APPENDIX: COUPLING THRESHOLD FOR FULL POWER FROM A RESISTIVELY LOADED PIEZOELECTRIC HARVESTER

1. Premises and conventions

The harvester is a linear oscillator with one mechanical degree of freedom, mounted on a base whose acceleration is prescribed as a(t) = A cos ωt. A is a peak value, and the load does not alter the base motion. The displacement of the mass relative to the base is z(t), and v(t) is the voltage across the piezoelectric layer. The parameters, all positive, are

m: effective mass, defined so that the inertial drive force is −m a(t)
k: stiffness with the electrodes short-circuited
c: viscous damping coefficient of the mechanical part
θ: force per unit voltage, equal to charge per unit displacement
C: capacitance with the displacement held at zero
R: load resistance, the one electrical element that dissipates power.

Balance of forces and of currents gives

m z̈ + c ż + k z + θ v = −m a(t), (1)
θ ż = C v̇ + v/R. (2)

The following dimensionless quantities are used:

ω₀ = √(k/m), Ω = ω/ω₀, y = Ω² − 1,
Q = √(km)/c, K² = θ²/(kC).

Q is thus the short-circuit mechanical quality factor. With the electrodes open, charge conservation gives v = θz/C for the oscillating parts, so the stiffness becomes k + θ²/C = k(1 + K²). The undamped short-circuit and open-circuit natural frequencies are therefore ω₀ and ω₀√(1 + K²).

The question is whether some pair (ω, R) lets the resistor receive the largest average power that the driven, damped mass can deliver.

2. The available power

In the steady state, write ż = Re(U e^{iωt}) and v = Re(V e^{iωt}), and let F = mA. Since the amplitude of z is U/(iω), equations (1) and (2) become

[c + i(ωm − k/ω)] U + θV = −F, (3)
θU = (1/R + iωC) V. (4)

The average power in the resistor is P = |V|²/(2R). Multiply (3) by U*/2 and take the real part. By (4), Re(θVU*) = |V|²/R, so

P = ½ Re(−F U*) − ½ c|U|².

Because Re(−F U*) ≤ F|U|,

P ≤ ½ F|U| − ½ c|U|² = F²/(8c) − (c/2)(|U| − F/(2c))².

Hence P cannot exceed

P_av = (mA)²/(8c), (5)

which is called the available power. It remains to find when a resistor attains it.

3. Power at an arbitrary frequency and load

Three ratios shorten the algebra:

r = ωRC,
χ = (ωm − k/ω)/c = Q(Ω − 1/Ω) = Qy/Ω,
g = θ²/(ωCc) = K²Q/Ω.

The last forms follow from c = k/(ω₀Q) and θ²/C = K²k. Equation (4) gives V = θRU/(1 + ir), and θ²R = cgr. Substitution in (3) yields

cU [1 + iχ + gr/(1 + ir)] = −F.

Multiplying the bracket by 1 + ir and taking the squared modulus gives

|U|² = F²(1 + r²)/(c²N),
N = [1 + (g − χ)r]² + (χ + r)².

When N is expanded, the terms −2χr and +2χr cancel:

N = 1 + χ² + 2gr + r²[1 + (g − χ)²].

The power is P = θ²R|U|²/[2(1 + r²)] = grF²/(2cN). Divided by (5), it gives the fraction of the available power that reaches the load:

η = P/P_av = 4gr / {1 + χ² + 2gr + r²[1 + (g − χ)²]}. (6)

4. The best resistor at a fixed frequency

At fixed ω, the ratios g and χ are fixed and r is proportional to R. Dividing numerator and denominator of (6) by r gives

η = 4g / {2g + (1 + χ²)/r + r[1 + (g − χ)²]}.

The last two terms of the denominator are positive and their product does not depend on r. By the inequality of arithmetic and geometric means, their sum is smallest when they are equal, that is, at

r_opt = √{(1 + χ²)/[1 + (g − χ)²]}. (7)

The resulting fraction is

η_opt = 2g / {g + √[(1 + χ²)(1 + (g − χ)²)]}.

The product under the root can be written as a sum of two squares:

(1 + χ²)(1 + (g − χ)²) = [1 − χ(g − χ)]² + g².

With the mismatch δ defined by

δ = [1 − χ(g − χ)]/g,

the best fraction at a given frequency is

η_opt = 2/[1 + √(1 + δ²)]. (8)

It equals 1 if and only if δ = 0, and it decreases as |δ| grows.

The condition δ = 0 reads χ(g − χ) = 1. The factors χ and g − χ then have the same sign, and their sum g is positive, so both are positive. Thus χ > 0, and full power requires a drive frequency above ω₀. Putting g − χ = 1/χ in (7) gives r_opt = χ.

This is impedance matching. The electrical side adds the mechanical impedance cgr/(1 + ir) to the oscillator. For r = χ and g = χ + 1/χ it equals c(1 − iχ), the complex conjugate of the oscillator's own impedance c(1 + iχ). The real parts match and the imaginary parts cancel.

5. The threshold

Insert χ = Qy/Ω, g = K²Q/Ω and Ω² = 1 + y in the definition of δ:

δ = [Q/(K²Ω)] D(y),
D(y) = y² − (K² − 1/Q²)y + 1/Q². (9)

Full power requires D(y) = 0 with y > 0. Solving this equation for the coupling gives the value of K² needed at a chosen frequency:

K² = y + 1/Q² + 1/(Q²y)
= 2/Q + 1/Q² + [√y − 1/(Q√y)]². (10)

The square cannot be negative, and it vanishes at y = 1/Q. Therefore a frequency and a resistor that draw the full available power exist if and only if

K² ≥ 2/Q + 1/Q². (11)

Adding 1 to both sides makes the right side a perfect square, 1 + K² ≥ (1 + 1/Q)². An equivalent form is

ω₀√(1 + K²) − ω₀ ≥ ω₀/Q = c/m.

The open-circuit and short-circuit natural frequencies must be at least c/m apart.

6. Optimum frequencies and loads

Above the threshold, D(y) = 0 has two distinct real roots

y₁,₂ = ½{K² − 1/Q² ∓ √[(K² − 1/Q²)² − 4/Q²]}. (12)

Their sum K² − 1/Q² and their product 1/Q² are positive, so both roots are positive. Each is smaller than their sum and hence smaller than K². The two optimum frequencies

ω₁,₂ = ω₀√(1 + y₁,₂) (13)

thus lie between the short-circuit and open-circuit natural frequencies. At the threshold they merge at ω₀√(1 + 1/Q).

The matching loads follow from r = χ, which means ωRC = Qy/Ω:

R₁,₂ = Qy₁,₂/[(1 + y₁,₂) ω₀C]. (14)

Since y/(1 + y) increases with y, the lower frequency needs the smaller resistance. The sum and product of the roots also give (1 + y₁)(1 + y₂) = 1 + K², and therefore

ω₁ω₂ = ω₀²√(1 + K²), R₁R₂ = 1/[(ω₀C)²(1 + K²)]. (15)

The first relation says that the optimum frequencies have the same geometric mean as the two natural frequencies.

7. The power between the optima and below the threshold

Let b = 2 + K² − 1/Q². Expressed in Ω, equation (9) becomes

δ = (Q/K²)[Ω³ − bΩ + (1 + K²)/Ω].

Its derivative with respect to Ω is proportional to 3Ω² − b − (1 + K²)/Ω². This expression increases strictly from −∞ to +∞ for Ω > 0, so δ has a single stationary point, a minimum, at

Ω_s² = {b + √[b² + 12(1 + K²)]}/6. (16)

Two cases follow from (8).

Above the threshold, δ falls through zero at ω₁, reaches a negative minimum at ω_s = Ω_sω₀, and rises through zero at ω₂. With the resistor re-optimised at each frequency, the power has two maxima equal to P_av and a local minimum at ω_s.

Below the threshold, δ has no zero. It is positive at low frequency and continuous, so it is positive throughout. The power then has one maximum, at ω_s, and its value is below P_av.

8. Numerical illustration: a ScAlN harvester with Q = 300

A ScAlN harvester with short-circuit quality factor Q = 300 is represented by the model above. Equation (11) gives the threshold

K² = 2/Q + 1/Q² = 0.00668.

Consider a design with assumed coupling K² = 0.02, assumed short-circuit frequency ω₀/(2π) = 500 Hz, assumed mass m = 5 mg and assumed capacitance C = 1 nF. The base acceleration has an assumed peak value A = 1 m/s². The results below belong to this model device.

The coupling exceeds the threshold. Equivalently, the open-circuit natural frequency lies 4.98 Hz above the short-circuit one, while the required separation is 1.67 Hz. With c = mω₀/Q, the available power is

P_av = 59.7 nW.

Equations (12) to (14) give two ways to draw it:

Lower optimum: y₁ = 5.72 × 10⁻⁴, frequency 500.14 Hz, load 54.6 kΩ.
Upper optimum: y₂ = 0.0194, frequency 504.83 Hz, load 1820 kΩ.

Substituting each frequency and load in the impedance equations of section 2 returns 59.7 nW and 59.7 nW, in agreement with P_av. Between the optima, at the frequency 502.49 Hz from (16), the best resistor receives the fraction 0.752 of the available power.

Now let the coupling have the assumed lower value K² = 0.004, with Q, m, ω₀ and A unchanged. This is below the threshold. Equations (16) and (8) place the single maximum at 500.50 Hz, where the best resistor receives the fraction 0.937 of P_av, or 55.9 nW. No choice of frequency and resistance gives this second device more.

Two maxima of full power at K² = 0.02 give way to a single one at the threshold, K² = 0.00668, and to a single maximum below full power at K² = 0.004. The curves show the fraction η_opt from (8) against the drive frequency, with the resistor re-optimised at each frequency and with Q = 300 and ω₀/(2π) = 500 Hz held fixed.

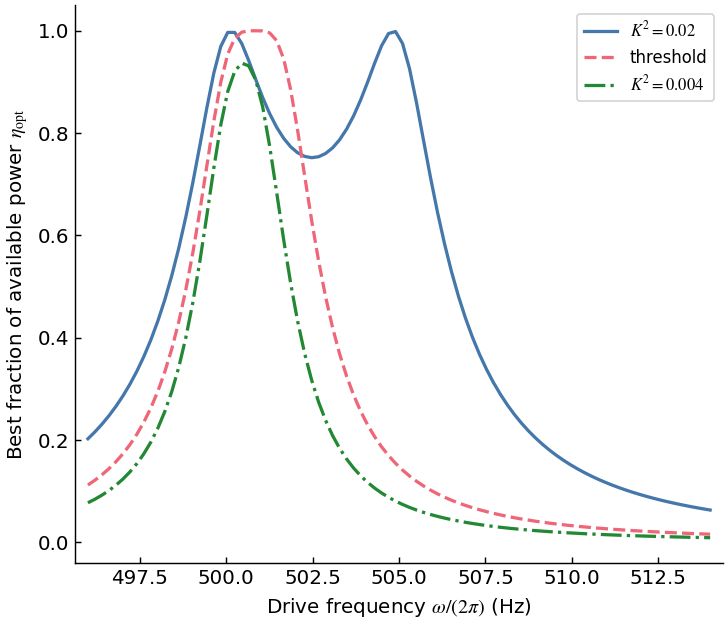

